# Zero-growth curve for silicon from chlorosilanes with added HCl

## Conventions and result

- Solid: pure Si, as a substrate that is not used up. Gas: ideal, at fixed temperature $T$ and fixed volume $V$. The volume change of the solid is set to zero.
- All pressures are divided by $p^\circ=$ 100 kPa, so pressures and equilibrium constants are pure numbers.
- $h=p_{\mathrm{H_2}}$ is held fixed by exchange with a hydrogen reservoir; $z=p_{\mathrm{HCl}}$ at equilibrium with the solid.
- Gas species besides H₂: HCl, SiCl₂, SiHCl₃, SiCl₄. Their pressures are $p_1,p_2,p_3,p_4$; the index counts Cl atoms.
- $S$ and $C$ are total Si and total Cl in the gas, as pressures: an amount $n$ of atoms counts as $nRT/(p^\circ V)$. The feed has $S_f$ and $C_f>0$.
- $s$ is the change of solid Si in the same measure. Growth: $s>0$. Etching: $s<0$.

The constants belong to

$$
\begin{aligned}
\mathrm{SiCl_4+2H_2}&\rightleftharpoons\mathrm{Si(s)+4HCl} && K_1\\
\mathrm{SiHCl_3+H_2}&\rightleftharpoons\mathrm{Si(s)+3HCl} && K_2\\
\mathrm{SiCl_2+H_2}&\rightleftharpoons\mathrm{Si(s)+2HCl} && K_3
\end{aligned}
$$

**Result.** The feeds with zero growth form the curve, with parameter $z>0$,

$$
S(z)=\frac{z^4}{K_1h^2}+\frac{z^3}{K_2h}+\frac{z^2}{K_3h},
$$

$$
C(z)=z+\frac{4z^4}{K_1h^2}+\frac{3z^3}{K_2h}+\frac{2z^2}{K_3h}.
$$

More Si at the same $C$ gives growth; less Si gives etching. If SiHCl₃ is left out of the gas, the terms in $K_2$ drop out.

## Route 1: mass action and element balance

**Step 1: pressures over the solid.** Pure Si has activity 1. Mass action gives

$$
K_1=\frac{z^4}{p_4h^2},\qquad K_2=\frac{z^3}{p_3h},\qquad K_3=\frac{z^2}{p_2h}.
$$

Hence

$$
p_4=\frac{z^4}{K_1h^2},\qquad p_3=\frac{z^3}{K_2h},\qquad p_2=\frac{z^2}{K_3h}.
$$

**Step 2: count atoms in the gas.** Each silicon species carries one Si atom, and species $c$ carries $c$ Cl atoms:

$$
S=p_2+p_3+p_4,\qquad C=z+2p_2+3p_3+4p_4 .
$$

Insertion of step 1 gives the two functions $S(z)$ and $C(z)$ of the result.

**Step 3: balance against the feed.** The solid holds no Cl, so all Cl stays in the gas. Si is shared between gas and solid:

$$
C_f=C(z),\qquad S_f=S(z)+s .
$$

**Step 4: one $z$ for each feed.** Differentiation gives

$$
z\frac{dC}{dz}=z+4p_2+9p_3+16p_4>0 .
$$

$C(z)$ rises continuously from 0 without bound. So $C_f$ fixes exactly one $z$, and with it $S(z)$.

**Step 5: sign of growth.** From step 3,

$$
s=S_f-S(z)\quad\text{with}\quad C(z)=C_f .
$$

Thus $s=0$ if and only if $(S_f,C_f)$ lies on the curve. At the same $C_f$, a larger $S_f$ makes $s$ positive and a smaller one makes it negative. $\blacksquare$

The slope of the curve follows from the same derivatives:

$$
\frac{dS}{dC}=\frac{2p_2+3p_3+4p_4}{z+4p_2+9p_3+16p_4}>0 .
$$

## Route 2: minimum of a free energy

No mass-action law is used here. The constants enter through their definition by standard chemical potentials, $\ln K=-\Delta G^\circ/(RT)$.

**Step 1: the function to minimise.** At fixed $T$, $V$ and hydrogen potential, equilibrium minimises the Helmholtz energy minus the hydrogen term $\mu_{\mathrm{H_2}}N_{\mathrm H}/2$, where $N_{\mathrm H}$ is the amount of H atoms. Let $m_c$, $m_{\mathrm S}$ and $m_{\mathrm H}$ be the standard potentials of species $c$, solid Si and H₂, divided by $RT$. Write

$$
\eta=\tfrac12(m_{\mathrm H}+\ln h)
$$

for the reservoir potential per H atom. HCl and SiHCl₃ carry one H atom each. Divided by $p^\circ V$, and up to a constant from H₂ and the initial substrate, the function is

$$
\begin{aligned}
\phi={}&p_1(m_1-\eta+\ln p_1-1)+p_2(m_2+\ln p_2-1)\\
&+p_3(m_3-\eta+\ln p_3-1)+p_4(m_4+\ln p_4-1)+s\,m_{\mathrm S}.
\end{aligned}
$$

The terms $-1$ arise because an ideal gas has Helmholtz energy $\sum_i n_i(\mu_i-RT)$.

**Step 2: use the element totals.** The constraints are

$$
s=S_f-p_2-p_3-p_4,\qquad p_1+2p_2+3p_3+4p_4=C_f .
$$

The definitions of the constants read

$$
\begin{aligned}
\ln K_1&=m_4+2m_{\mathrm H}-m_{\mathrm S}-4m_1,\\
\ln K_2&=m_3+m_{\mathrm H}-m_{\mathrm S}-3m_1,\\
\ln K_3&=m_2+m_{\mathrm H}-m_{\mathrm S}-2m_1 .
\end{aligned}
$$

Set $\kappa_1=1$, $\kappa_2=K_3h$, $\kappa_3=K_2h$, $\kappa_4=K_1h^2$. Since $2\eta=m_{\mathrm H}+\ln h$, these definitions become

$$
\begin{aligned}
m_4-m_{\mathrm S}&=4(m_1-\eta)+\ln\kappa_4,\\
m_3-\eta-m_{\mathrm S}&=3(m_1-\eta)+\ln\kappa_3,\\
m_2-m_{\mathrm S}&=2(m_1-\eta)+\ln\kappa_2 .
\end{aligned}
$$

Substitute $s$ and these three lines into $\phi$. The linear terms collect into the fixed totals:

$$
\phi=S_fm_{\mathrm S}+C_f(m_1-\eta)+\psi,\qquad
\psi=\sum_{c=1}^{4}p_c\left[\ln(\kappa_cp_c)-1\right].
$$

The first two terms are constants of the feed. What remains is to minimise $\psi$ at fixed $C_f$. The substrate can give or take Si, so $S_f$ puts no constraint on the gas.

**Step 3: one interior minimum.** The set $p_c\ge0$, $\sum_c c\,p_c=C_f$ is closed and bounded, and $\psi$ is continuous on it, with $p\ln p=0$ at $p=0$. So a minimum exists. At a point with some $p_c=0$, a move into the interior starts with slope $-\infty$, because $\partial\psi/\partial p_c=\ln(\kappa_cp_c)$. So the minimum has all $p_c>0$. There

$$
\frac{\partial^2\psi}{\partial p_c^2}=\frac1{p_c}>0,
$$

and the mixed derivatives vanish. Hence $\psi$ is strictly convex and the minimum is unique.

**Step 4: find it.** With a multiplier $\lambda$ for Cl,

$$
\ln(\kappa_cp_c)=c\lambda .
$$

For $c=1$ this gives $e^\lambda=p_1=z$. Therefore

$$
p_c=\frac{z^c}{\kappa_c}.
$$

The sums $p_2+p_3+p_4$ and $\sum_c c\,p_c$ are the stated $S(z)$ and $C(z)$.

**Step 5: sign of growth.** The minimiser depends on $C_f$ and not on $S_f$. Call its silicon content $S^*(C_f)$. Then

$$
s=S_f-S^*(C_f).
$$

Zero growth means $S_f=S^*(C_f)$, which is the curve. Extra Si at fixed $C_f$ goes to the solid in full. $\blacksquare$

## What each route assumes

**Both routes:** the listed gas species, ideal gas, pure solid Si, a lasting substrate, fixed $T$, $V$ and $h$, and complete equilibrium between gas and solid.

**Route 1:** the law of mass action, with unit activity of Si. Uniqueness comes from the monotonic function $C(z)$.

**Route 2:** the minimum principle at fixed $T$, $V$ and hydrogen potential, and the ideal-gas free energy. Uniqueness comes from convexity. The pressure ratios of mass action come out in step 4.

## SiHCl₃ in H₂ with added HCl

Let the feed contain SiHCl₃ at pressure $x$ and HCl at pressure $y$, both counted before reaction. Then

$$
S_f=x,\qquad C_f=3x+y .
$$

On the curve, $x=S(z)$ and $y=C(z)-3S(z)$, so

$$
y(z)=z+\frac{z^4}{K_1h^2}-\frac{z^2}{K_3h}.
$$

The $K_2$ term cancels, since SiHCl₃ in the gas has the same three Cl per Si as the SiHCl₃ fed. At fixed $x$,

$$
\frac{\partial s}{\partial y}=-\frac{dS}{dC}<0 ,
$$

so added HCl lowers growth, and the critical addition $y_c$ separates growth from etching.

**Model at 1400 K.** Take $h=$ 0.9 and the assumed constants $K_1=$ 0.005, $K_2=$ 0.04, $K_3=$ 0.5. The numbers below are the model's. Points on the zero-growth curve:

| $z$ | $S=x$ | $C$ | $y$ |
|---|---|---|---|
| 0.02 | 0.00115 | 0.0226 | 0.0192 |
| 0.05 | 0.0106 | 0.0777 | 0.0460 |
| 0.1 | 0.0747 | 0.327 | 0.102 |

For a feed with $x=$ 0.05:

1. Solve $S(z)=x$: $z=$ 0.0874. The critical addition is $y_c=$ 0.0849.
2. Without added HCl, solve $C(z)=3x$: $z=$ 0.0714. Then $s=$ 0.0222, a fraction 0.443 of the silicon fed. Per gas volume, $p^\circ s/(RT)=$ 0.190 mol/m³ of Si is deposited.
3. With $y=$ 0.15, above $y_c$, solve $C(z)=3x+y$: $z=$ 0.0967. Then $s=$ −0.0175: the substrate is etched.

The critical addition $y_c$ rises with the SiHCl₃ pressure $x$ and separates growth, below the curve, from etching, above it. The curve is drawn for the model at 1400 K with $h=$ 0.9 and the constants $K_1$, $K_2$, $K_3$ assumed above. The two points are the feeds with $x=$ 0.05, one without added HCl and one with $y=$ 0.15.

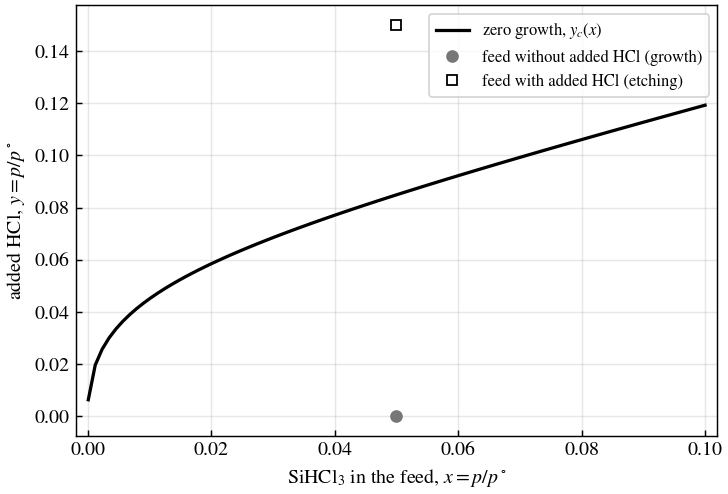

**Growth without HCl at every $x$.** The ratio

$$
\frac{y(z)}z=1-\frac{z}{K_3h}+\frac{z^3}{K_1h^2}
$$

has its minimum over $z>0$ at $z_m=\sqrt{K_1h/(3K_3)}$, with value

$$
1-\frac{2}{3K_3h}\sqrt{\frac{K_1h}{3K_3}} .
$$

In the model this is 0.919, which is positive. So $y_c>0$ for every $x>0$. Since $s$ falls with $y$ and vanishes at $y_c$, it is positive at $y=0$: in this model, SiHCl₃ in H₂ without added HCl deposits silicon at every feed pressure $x$.